# Static noise margin from rotated butterfly curves

Dear colleague,

You have two transfer curves of a memory cell and want one number from them: the largest static noise voltage that leaves either stored bit intact. Rotate the axes by $\pi/4$, take the largest separation $D$ of the curves in each lobe along the square's diagonal, and divide by $\sqrt2$. The smaller of the two results is the cell margin. I derive this below from the cell equations and then evaluate it for an eight-transistor cell.

## 1. The cell and its premises

Let $x$ and $y$ be the voltages of the two storage nodes. Inverter 1 has input $x$ and output $y$; inverter 2 has input $y$ and output $x$. Their static transfer functions are $f_1$ and $f_2$.

The cell has four inverter transistors, two write-access transistors and a read port of two transistors in series. One read-port gate is connected to a storage node. I assume that the write word line is low, that the write-access transistors then carry no current, and that gates draw no static current. The current balance at each storage node then contains the inverter currents alone, whatever the read word line and read bit line do. Under these premises the static curves for reading and holding are identical, and one margin serves both.

The remaining premises are these.

1. Each $f_i$ is continuous and non-increasing for every real input, and its output lies between 0 and the supply voltage $V$.
2. Equal noise sources $n\ge 0$ act in series with the two inputs, with opposite signs. Inverter 1 sees $x+n$ and inverter 2 sees $y-n$. The reverse polarity has $n$ replaced by $-n$.
3. Noise is applied to a settled cell, held until the cell settles again, and removed. Settling follows the update
$$x_{k+1}=f_2(y_k-n),\qquad y_{k+1}=f_1(x_k+n).$$
4. Without noise there are three equilibria, with the sign pattern stated in section 2.

A bit survives if the cell returns to its original state after the noise is removed.

## 2. The rotated axes

Draw curve $A$ as $y=f_1(x)$ and curve $B$ as $x=f_2(y)$ in the same plane. Define

$$u=\frac{x-y}{\sqrt2},\qquad v=\frac{x+y}{\sqrt2}.$$

These are Cartesian coordinates along the unit vectors $(1,-1)/\sqrt2$ and $(1,1)/\sqrt2$, so lengths are unchanged.

Along $A$, $\sqrt2\,u=x-f_1(x)$. This is continuous and strictly increasing in $x$, and it covers all real values because $f_1$ is bounded. Along $B$, $\sqrt2\,u=f_2(y)-y$, which is continuous and strictly decreasing in $y$ and also covers all real values. Each curve therefore has one point at each $u$, and we may write them as $v_A(u)$ and $v_B(u)$. Two ordering facts follow:

- moving to larger $u$ on $A$ raises $x$ and does not raise $y$;
- moving to larger $u$ on $B$ lowers $y$ and does not lower $x$.

Define the signed separation

$$D(u)=v_A(u)-v_B(u).$$

It vanishes where the curves cross, which is where the noise-free cell is in equilibrium. Premise 4 says that the crossings are at $u_1<u_M<u_2$, with $D>0$ between $u_1$ and $u_M$ and $D<0$ between $u_M$ and $u_2$. The outer crossings are the stored states $(x_1,y_1)$ and $(x_2,y_2)$. The first has the lower $x$ and is the one I follow first.

## 3. Noise becomes a separation

An equilibrium with noise satisfies

$$y=f_1(x+n),\qquad x=f_2(y-n).$$

The first equation says that $P=(x+n,\,y)$ lies on $A$. The second says that $Q=(x,\,y-n)$ lies on $B$. Their difference is

$$P-Q=(n,n).$$

Both points have the same coordinate $u=(x-y+n)/\sqrt2$, and their $v$ coordinates differ by $2n/\sqrt2$. Hence

$$D(u)=\sqrt2\,n. \tag{1}$$

Conversely, suppose (1) holds at some $u$. Let $P$ and $Q$ be the points of $A$ and $B$ at that $u$. Then $P-Q=(n,n)$, and the node voltages $x=x_Q$, $y=y_P$ solve both noise equations. Equation (1) is thus equivalent to equilibrium.

Geometrically, $QP$ is the diagonal of a square with sides parallel to the original axes. Its side is $n$ and its diagonal is $\sqrt2\,n$. This is where the factor $\sqrt2$ comes from.

## 4. Why the maximum is the failure threshold

Set

$$S_1=\frac{1}{\sqrt2}\max_{u_1\le u\le u_M}D(u).$$

The maximum exists because $D$ is continuous on a closed interval. I now show that the first state survives for $n\le S_1$ and flips for $n>S_1$.

**The cell settles.** Start at $(x_1,y_1)$ and apply $n>0$. Since $f_2$ is non-increasing, the first update gives $f_2(y_1-n)\ge f_2(y_1)=x_1$. Likewise $f_1(x_1+n)\le y_1$. If one update does not lower $x$ and does not raise $y$, monotonicity gives the next update the same property. By induction $x_k$ is non-decreasing and $y_k$ is non-increasing. Both are bounded, so they converge to some $(\bar x,\bar y)$, which is a noisy equilibrium by continuity. Let $\bar u=(\bar x-\bar y+n)/\sqrt2$ be its coordinate in (1). Because $\bar x\ge x_1$ and $\bar y\le y_1$, we have $\bar u>u_1$.

**Noise up to $S_1$.** Let $0<n\le S_1$. Since $D$ is zero at $u_1$ and reaches $\sqrt2\,S_1$, the intermediate value theorem supplies a $u_n$ between $u_1$ and $u_M$ with $D(u_n)=\sqrt2\,n$. Let $(x_E,y_E)$ be the corresponding noisy equilibrium. The ordering facts give $x_E\ge x_1$ and $y_E\le y_1$. If $x_k\le x_E$ and $y_k\ge y_E$, then

$$x_{k+1}=f_2(y_k-n)\le f_2(y_E-n)=x_E,$$

$$y_{k+1}=f_1(x_k+n)\ge f_1(x_E+n)=y_E.$$

The sequence cannot pass this equilibrium, so $\bar u\le u_n<u_M$.

Now remove the noise. The first noise-free update does not raise $x$, because $f_2(\bar y)\le f_2(\bar y-n)=\bar x$, and it does not lower $y$, because $f_1(\bar x)\ge f_1(\bar x+n)=\bar y$. By the same induction the motion stays monotone. It also keeps $x\ge x_1$ and $y\le y_1$, because $(x_1,y_1)$ is itself a noise-free equilibrium. The limit is a noise-free crossing with $u\ge u_1$ and

$$u\le\frac{\bar x-\bar y}{\sqrt2}<\bar u<u_M.$$

The one crossing in that range is $u_1$. The bit has survived.

**Noise above $S_1$.** Let $n>S_1$. The settled state must satisfy $D(\bar u)=\sqrt2\,n$ with $\bar u>u_1$. Between $u_1$ and $u_M$, $D$ is too small. From $u_M$ to $u_2$, $D$ is not positive. Therefore $\bar u>u_2$.

The ordering facts, applied to $P$ on $A$ and $Q$ on $B$, now give $\bar y\le y_2$ and $\bar x\ge x_2$. After the noise is removed, the updates preserve these two inequalities and are monotone as before. Their limit is a crossing with $u\ge u_2$, which is the second stored state. The bit has flipped.

## 5. The other bit and the other polarity

For the reverse polarity, interchange the names of the nodes and the inverters. The noise equations return to the form already treated, while $u$ and $D$ change sign. The second state therefore has the threshold

$$S_2=\frac{1}{\sqrt2}\max_{u_M\le u\le u_2}\bigl[-D(u)\bigr].$$

The opposite noise polarity does not flip a bit. For the first state under $-n$, the updates start by not raising $x$ and not lowering $y$, and remain monotone. After removal they return monotonically while keeping $x\le x_1$ and $y\ge y_1$. Their limit has $u\le u_1$ and is a crossing, so it is the first state. The interchange of names gives the same result for the second state.

Both bits survive both polarities precisely when $n$ exceeds neither threshold. The cell margin is

$$\boxed{S=\min(S_1,S_2),\qquad S_i=\frac{D_i}{\sqrt2}} \tag{2}$$

where $D_i$ is the largest absolute separation in lobe $i$, measured parallel to $v$ at fixed $u$.

For your sampled curves, convert every point to $(u,v)$, interpolate both curves to common values of $u$, subtract, and apply (2) to each lobe. The second curve must first be plotted with its output on the $x$ axis.

If the transfer functions are differentiable, there is also a local test of the maximum. The slopes in the rotated plane are

$$\frac{dv_A}{du}=\frac{1+f_1'}{1-f_1'},\qquad \frac{dv_B}{du}=\frac{f_2'+1}{f_2'-1}.$$

At an interior maximum of $|D|$ they are equal. Cross-multiplication gives

$$f_1'(x_P)\,f_2'(y_Q)=1. \tag{3}$$

The product of the two inverter gains is one at the threshold.

## 6. A model cell at 0.5 V

The illustration uses a model eight-transistor cell at 0.5 V and 300 K, with the decoupled read port of section 1. Write $\varphi=k_BT/q$ for the thermal voltage, with $q$ the elementary charge. I take the n-type current to be

$$I=J_N\,e^{(V_G+\lambda V_D)/(m\varphi)}\left(1-e^{-V_D/\varphi}\right),$$

with gate and drain voltages measured from the source. The p-type current has the same form in voltage magnitudes, with prefactor $J_P$. The assumed slope factor is $m=$ 1.4, and the assumed drain coupling is $\lambda=$ 0.1. I also assume opposite strength mismatch in the two inverters: $J_P/J_N=1/\rho$ in inverter 1 and $\rho$ in inverter 2, with $\rho=$ 4.

**Transfer curve.** For inverter 1, equate the two currents at input $x$ and output $y$, and define

$$\delta_1=-\frac{m\varphi}{2}\ln\rho,\qquad w=\frac{y-V/2}{\varphi},\qquad \Gamma=e^{V/(2\varphi)},$$

$$p=\frac{x-V/2-\delta_1+\lambda(y-V/2)}{m\varphi}.$$

The balance becomes

$$e^{2p}=\frac{1-e^{w}/\Gamma}{1-e^{-w}/\Gamma}.$$

Multiply by the denominator and then by $\Gamma e^{-p}$. Collecting terms gives $\Gamma\sinh p=\sinh(p-w)$, so

$$w=h(p)=p-\operatorname{arsinh}(\Gamma\sinh p).$$

Curve $A$ is therefore

$$x=\frac V2+\delta_1+\varphi\,[mp-\lambda h(p)],\qquad y=\frac V2+\varphi h(p).$$

The derivative is

$$h'(p)=1-\frac{\Gamma\cosh p}{\sqrt{1+\Gamma^2\sinh^2p}}.$$

It is negative because $\Gamma>1$. Thus $x$ rises and $y$ falls with $p$. As $p$ runs over the real line, $x$ does too, while $y$ stays between 0 and $V$. Premise 1 holds.

**Separation.** Inverter 2 has offset $\delta_2=-\delta_1$. With its own parameter $r$, curve $B$ is

$$x=\frac V2+\varphi h(r),\qquad y=\frac V2-\delta_1+\varphi\,[mr-\lambda h(r)].$$

Put $K(p)=mp-(1+\lambda)h(p)$, which is odd and strictly increasing. Equal $u$ on the two curves requires

$$\delta_1+\varphi K(p)=\delta_1-\varphi K(r),$$

hence $r=-p$. The difference of the $x$ coordinates is then

$$\frac{D}{\sqrt2}=\delta_1+\varphi\,[mp+(1-\lambda)h(p)]. \tag{4}$$

**Maximum.** Setting the derivative of (4) to zero gives

$$\frac{\Gamma\cosh p}{\sqrt{1+\Gamma^2\sinh^2p}}=g,\qquad g=1+\frac{m}{1-\lambda}.$$

Squaring and using $\cosh^2p=1+\sinh^2p$ gives $p=\pm p_*$, where

$$\Gamma\sinh p_*=z,\qquad z=\sqrt{\frac{\Gamma^2-g^2}{g^2-1}}.$$

Here $\Gamma=$ 1.58 × 10⁴ exceeds $g=$ 2.56, so both roots are real. The derivative of (4) is negative at $p=0$ and positive for large $|p|$. The separation thus rises to a maximum at $-p_*$, falls to a minimum at $p_*$, and rises again. Substitution yields

$$S_1=W+\delta_1,\qquad S_2=W-\delta_1,$$

$$W=\varphi\,[(1-\lambda)\operatorname{arsinh}z-(m+1-\lambda)p_*].$$

Both values are positive for the inputs used. Since (4) runs from $-\infty$ to $+\infty$, it has three zeros with the signs required by premise 4.

Maximizing the separation (4) in each lobe amounts to finding the peak and the trough of $D/\sqrt2$, plotted here against $u$ for $V=$ 0.5 V, a temperature of 300 K, $m=$ 1.4, $\lambda=$ 0.1 and $\rho=$ 4. The height of the peak is $S_1$ and the depth of the trough is $S_2$; the peak is the smaller of the two and sets the cell margin. The outer zeros are the stored states, and the middle one is the crossing at $u_M$ that separates the lobes.

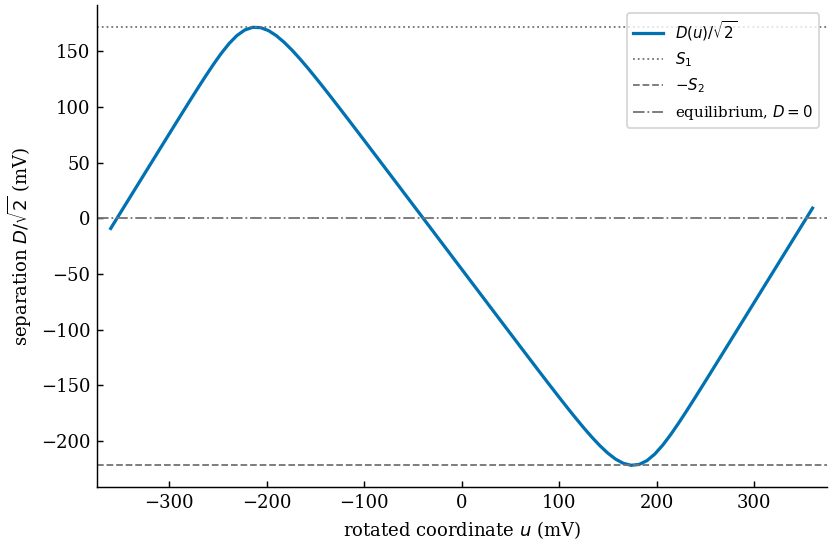

**Numbers.** The thermal voltage is 25.9 mV, and $p_*=$ 0.413. The symmetric part is $W=$ 196.7 mV, and the offset is $\delta_1=$ -25.1 mV.

| Lobe | Largest separation $D_i$ (mV) | Margin $D_i/\sqrt2$ (mV) |
|---|---:|---:|
| 1: $x$ low, $y$ high | 242.6 | 171.6 |
| 2: $x$ high, $y$ low | 313.6 | 221.7 |

In lobe 1 the corners of the limiting square, in millivolts, are $Q=$ (14.9, 313.6) and $P=$ (186.4, 485.1). Both coordinates differ by $S_1$. At these corners $h'=-m/(1-\lambda)$, so each inverter has gain $h'/(m-\lambda h')=-1$, in agreement with (3).

Lobe 1 is the smaller. The model cell therefore has a static noise margin of **171.6 mV**, both while holding and while being read through its decoupled port.